\section*{Sol fraction of a resist that crosslinks and breaks at random}

\textbf{Premises and conventions.}
\begin{itemize}
\item Before exposure the resist consists of linear chains with the most probable length distribution. Every repeat unit has molar mass $m$, and end groups add no mass. The number-average molar mass is $M_{n0}$, so the number-average length is $u_0=M_{n0}/m$.
\item $D$ is the absorbed energy per mass. $G_s$ is the amount of main-chain scissions and $G_x$ the amount of crosslinks per absorbed energy, both in mol/J and both independent of $D$. One event per hundred electronvolts is 1.04 × 10⁻⁷ mol/J.
\item One crosslink joins two units, so it makes two crosslinked units.
\item Scissions strike bonds at random, crosslinks pair units at random, and the two processes are independent. Finite clusters contain no closed loops.
\item The sol is the material in finite clusters, the gel is the infinite cluster, and $s$ is the mass fraction of sol.
\item Primary chains are the linear pieces left when all crosslinks are cut in thought.
\end{itemize}

\subsection*{Problem 1. Primary chains after scission}
Show that random scission keeps the distribution most probable, and find the new number-average molar mass $M_n$.

\textbf{Solution.} In the most probable distribution a chain continues from one unit to the next with a fixed probability $b_0=1-1/u_0$, independently at each step. Let each bond break with probability $p$. A chain now continues with probability
\begin{equation}
b=b_0(1-p),
\end{equation}
again independently at each step. The number fraction of chains with $n$ units is therefore
\begin{equation}
P_n=(1-b)\,b^{\,n-1},\qquad u=\frac{1}{1-b},
\end{equation}
where $u$ is the new number-average length. The form is unchanged.

The number of chains per unit is
\begin{equation}
\frac1u=1-b_0+p\,b_0=\frac1{u_0}+p\,b_0 .
\end{equation}
Here $p\,b_0$ is the number of scissions per unit: each scission adds one chain. Per mass, the amount of scissions is $G_sD$, hence
\begin{equation}
\frac1{M_n}=\frac1{M_{n0}}+G_sD .
\label{eq:mn}
\end{equation}

\subsection*{Problem 2. Following a crosslink}
A fraction $q$ of all units is crosslinked. Let $v$ be the probability that a crosslink, followed from one of its ends, leads into a finite branch. Find the equation for $v$, and express $s$ through $v$.

\textbf{Solution.} The crosslink arrives at a randomly chosen unit. Longer chains offer more units, so the chain reached has length $n$ with the weight probability
\begin{equation}
w_n=\frac{nP_n}{u}=n(1-b)^2b^{\,n-1}.
\end{equation}
Each of the other $n-1$ units must fail to open a path to the gel. Either it is not crosslinked, or its crosslink leads into a finite branch. The probability of this is
\begin{equation}
z=1-q+qv .
\end{equation}
With $\sum_{n\ge1}n\,x^{n-1}=(1-x)^{-2}$ for $|x|<1$,
\begin{equation}
v=\sum_{n\ge1}w_n z^{\,n-1}=\frac{(1-b)^2}{(1-bz)^2}.
\label{eq:v}
\end{equation}

A unit picked at random from the whole resist lies in the sol if all $n$ units of its chain, itself included, open no path to the gel:
\begin{equation}
s=\sum_{n\ge1}w_n z^{\,n}=zv=v\,[1-q(1-v)].
\label{eq:s}
\end{equation}

\subsection*{Problem 3. The root that describes a gel}
Solve \eqref{eq:v}, find the gel condition, and take the limit of long chains.

\textbf{Solution.} Both $1-b$ and $1-bz$ are positive, so the square root of \eqref{eq:v} gives
\begin{equation}
\sqrt v\,(1-bz)=1-b,\qquad 1-bz=1-b+bq(1-v).
\end{equation}
Collect terms:
\begin{equation}
bq\,\sqrt v\,(1-v)=(1-b)(1-\sqrt v).
\end{equation}
One root is $v=1$. For $v\neq1$ divide by $1-\sqrt v$ and use $b/(1-b)=u-1$:
\begin{equation}
v+\sqrt v=\frac{1}{q(u-1)} .
\label{eq:exact}
\end{equation}

The left side rises steadily from 0 at $v=0$ to 2 at $v=1$. A root below 1 therefore exists if and only if $q(u-1)>1/2$. The extinction theorem for branching processes states that $v$ is the smallest root of \eqref{eq:v} in $[0,1]$. Hence there is a gel for $q(u-1)>1/2$, and $v=s=1$ otherwise.

The mean number of further crosslinks on a chain reached through a crosslink confirms the threshold:
\begin{equation}
q\sum_{n\ge1}(n-1)w_n=2q(u-1),
\end{equation}
which passes through 1 at the same point.

Now let $q\to0$ and $u\to\infty$ at fixed $\gamma=qu$, the mean number of crosslinked units per primary chain. Then $q(u-1)\to\gamma$. From \eqref{eq:s}, $v-s=qv(1-v)\le q/4\to0$. Beyond gelation,
\begin{equation}
s+\sqrt s=\frac1\gamma,\qquad \gamma>\frac12 .
\label{eq:gamma}
\end{equation}

\subsection*{Problem 4. The Charlesby--Pinner equation}
Write \eqref{eq:gamma} in terms of dose. Find the gel dose $D_g$ and the dose that leaves a chosen sol fraction.

\textbf{Solution.} A mass of resist holds the amount $1/m$ of units per mass and the amount $2G_xD$ of crosslinked units per mass. Thus
\begin{equation}
q=2G_xDm,\qquad u=\frac{M_n}{m},\qquad \gamma=2G_xD\,M_n .
\end{equation}
The limit of Problem 3 is $m/M_{n0}\to0$ at fixed $G_xDM_{n0}$ and $G_sDM_{n0}$. Insert \eqref{eq:mn}:
\begin{equation}
\boxed{\,s+\sqrt s=\frac{G_s}{2G_x}+\frac{1}{2G_xM_{n0}D}\,}\qquad (D>D_g).
\label{eq:cp}
\end{equation}
Plotted against $1/D$, $s+\sqrt s$ is a straight line with intercept $G_s/(2G_x)$ and slope $1/(2G_xM_{n0})$.

With $Y$ for the right side, the quadratic in $\sqrt s$ has one non-negative root:
\begin{equation}
s=\left(\frac{\sqrt{1+4Y}-1}{2}\right)^{2}.
\label{eq:explicit}
\end{equation}

Gelation is at $s=1$, where $Y=2$:
\begin{equation}
D_g=\frac{1}{M_{n0}\,(4G_x-G_s)} .
\label{eq:dg}
\end{equation}
A positive gel dose requires $G_s<4G_x$. For a sol fraction $s<1$ with $s+\sqrt s>G_s/(2G_x)$,
\begin{equation}
\frac{D(s)}{D_g}=\frac{4G_x-G_s}{2G_x(s+\sqrt s)-G_s}.
\label{eq:ratio}
\end{equation}
This ratio does not contain $M_{n0}$. At fixed yields, longer initial chains lower the gel dose in proportion to $1/M_{n0}$ and leave $s$ as a function of $D/D_g$ unchanged.

\subsection*{Problem 5. Exposure curve of a chlorinated polystyrene model resist}
A model negative electron resist is chlorinated polystyrene with one chlorine atom per repeat unit, C$_8$H$_7$Cl. Assumed parameters are:
\begin{itemize}
\item $M_{n0}=$ 100 kg/mol, with the most probable distribution;
\item $G_x=$ 1.0 × 10⁻⁷ mol/J and $G_s=$ 5.0 × 10⁻⁸ mol/J;
\item density $\rho=$ 1.2 g/cm$^3$;
\item energy deposited per incident electron and film depth $S=$ 2 eV/nm, uniform through the film.
\end{itemize}
The developer is assumed to remove all sol and no gel, and the dried gel is assumed to keep its density and lateral size. Find the incident charge per area $Q_g$ at gelation, the retained thickness fraction at three exposures, and the charge that retains half the film.

\textbf{Solution.} The number of electrons per area is $Q/e$, with $e$ the elementary charge. The absorbed dose is
\begin{equation}
D=\frac{QS}{e\rho}.
\label{eq:dose}
\end{equation}
A charge of 1 $\mu$C/cm$^2$ gives 16.7 J/g. Equation \eqref{eq:dg} gives $D_g=$ 28.6 J/g, and \eqref{eq:dose} then gives $Q_g=$ 1.71 $\mu$C/cm$^2$.

By the development premise the retained thickness fraction is $1-s$. Equations \eqref{eq:cp} and \eqref{eq:explicit} give:

\begin{center}
\begin{tabular}{cccc}
$Q$ ($\mu$C/cm$^2$) & $D$ (J/g) & $s$ & $1-s$\\
\hline
2 & 33.3 & 0.836 & 0.164\\
4 & 66.7 & 0.382 & 0.618\\
8 & 133 & 0.190 & 0.810
\end{tabular}
\end{center}

For half the film, put $s=1/2$ in \eqref{eq:ratio}. The charge is 3.13 $\mu$C/cm$^2$, which is 1.83 times $Q_g$.

With more scission at the same crosslinking yield, the film gels at a higher charge and retains less thickness at every charge beyond gelation. The plot shows this for three values of $G_s$, with $G_x=$ 1.0 × 10⁻⁷ mol/J, $M_{n0}=$ 100 kg/mol, $\rho=$ 1.2 g/cm$^3$ and $S=$ 2 eV/nm held fixed. At high charge the two curves with scission level off below full thickness, since $s+\sqrt s$ cannot fall below $G_s/(2G_x)$.

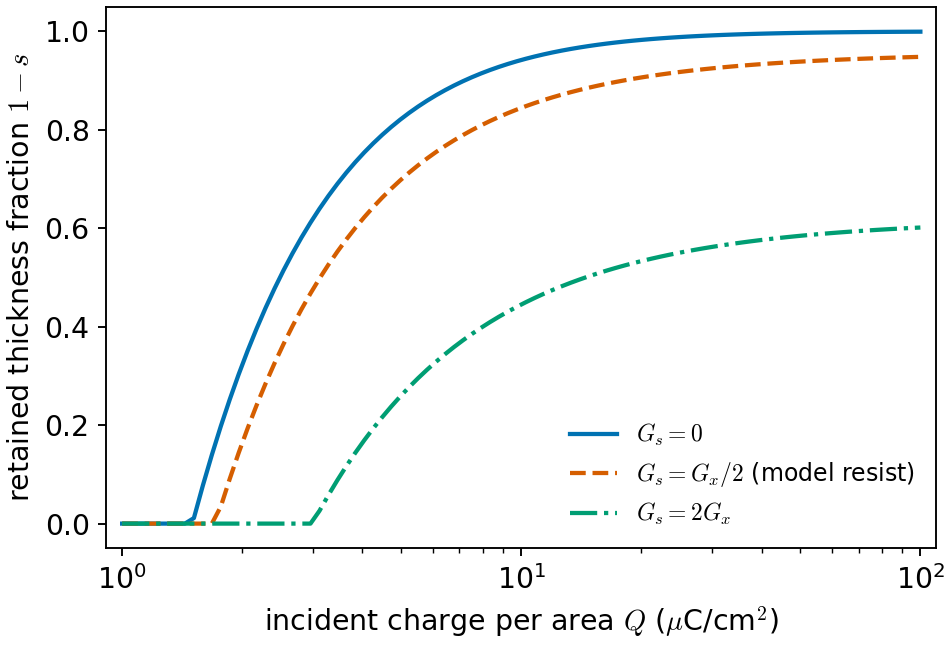

\textbf{Check of the long-chain limit.} The repeat unit has $m=$ 138.6 g/mol, so $u_0=$ 722. At 4 $\mu$C/cm$^2$ the finite-chain equations \eqref{eq:exact} and \eqref{eq:s} give $s=$ 0.3826, against 0.3820 from \eqref{eq:cp}. The relative difference is 0.15 percent.

\subsection*{Problem 6. Yields from two developed films}
A second model batch has the same $M_{n0}$, $\rho$ and $S$ but unknown yields. Two made-up readings are given: a retained thickness fraction of 0.50 at 3 $\mu$C/cm$^2$ and of 0.75 at 8 $\mu$C/cm$^2$. Find $G_x$, $G_s$ and the gel charge.

\textbf{Solution.} With \eqref{eq:dose}, equation \eqref{eq:cp} becomes a line in $1/Q$:
\begin{equation}
s+\sqrt s=A+\frac BQ,\qquad A=\frac{G_s}{2G_x},\qquad B=\frac{e\rho}{2G_xM_{n0}S}.
\end{equation}
The readings give $s+\sqrt s=$ 1.21 and 0.750. Denote these values by $y_1,y_2$ and the charges by $Q_1,Q_2$. Two points fix the line:
\begin{equation}
B=\frac{y_1-y_2}{1/Q_1-1/Q_2},\qquad A=y_2-\frac B{Q_2}.
\end{equation}
The results are $B=$ 2.19 $\mu$C/cm$^2$ and $A=$ 0.476. The yields follow:
\begin{equation}
G_x=\frac{e\rho}{2BM_{n0}S},\qquad G_s=2AG_x .
\end{equation}
Numerically $G_x=$ 1.37 × 10⁻⁷ mol/J and $G_s=$ 1.30 × 10⁻⁷ mol/J. At the gel point $A+B/Q_g=2$, so
\begin{equation}
Q_g=\frac{B}{2-A},
\end{equation}
which is 1.44 $\mu$C/cm$^2$. These yields belong to the model batch and rest on the assumed $M_{n0}$, $\rho$ and $S$. The intercept $A$, and with it the ratio $G_s/G_x$, needs none of those three values.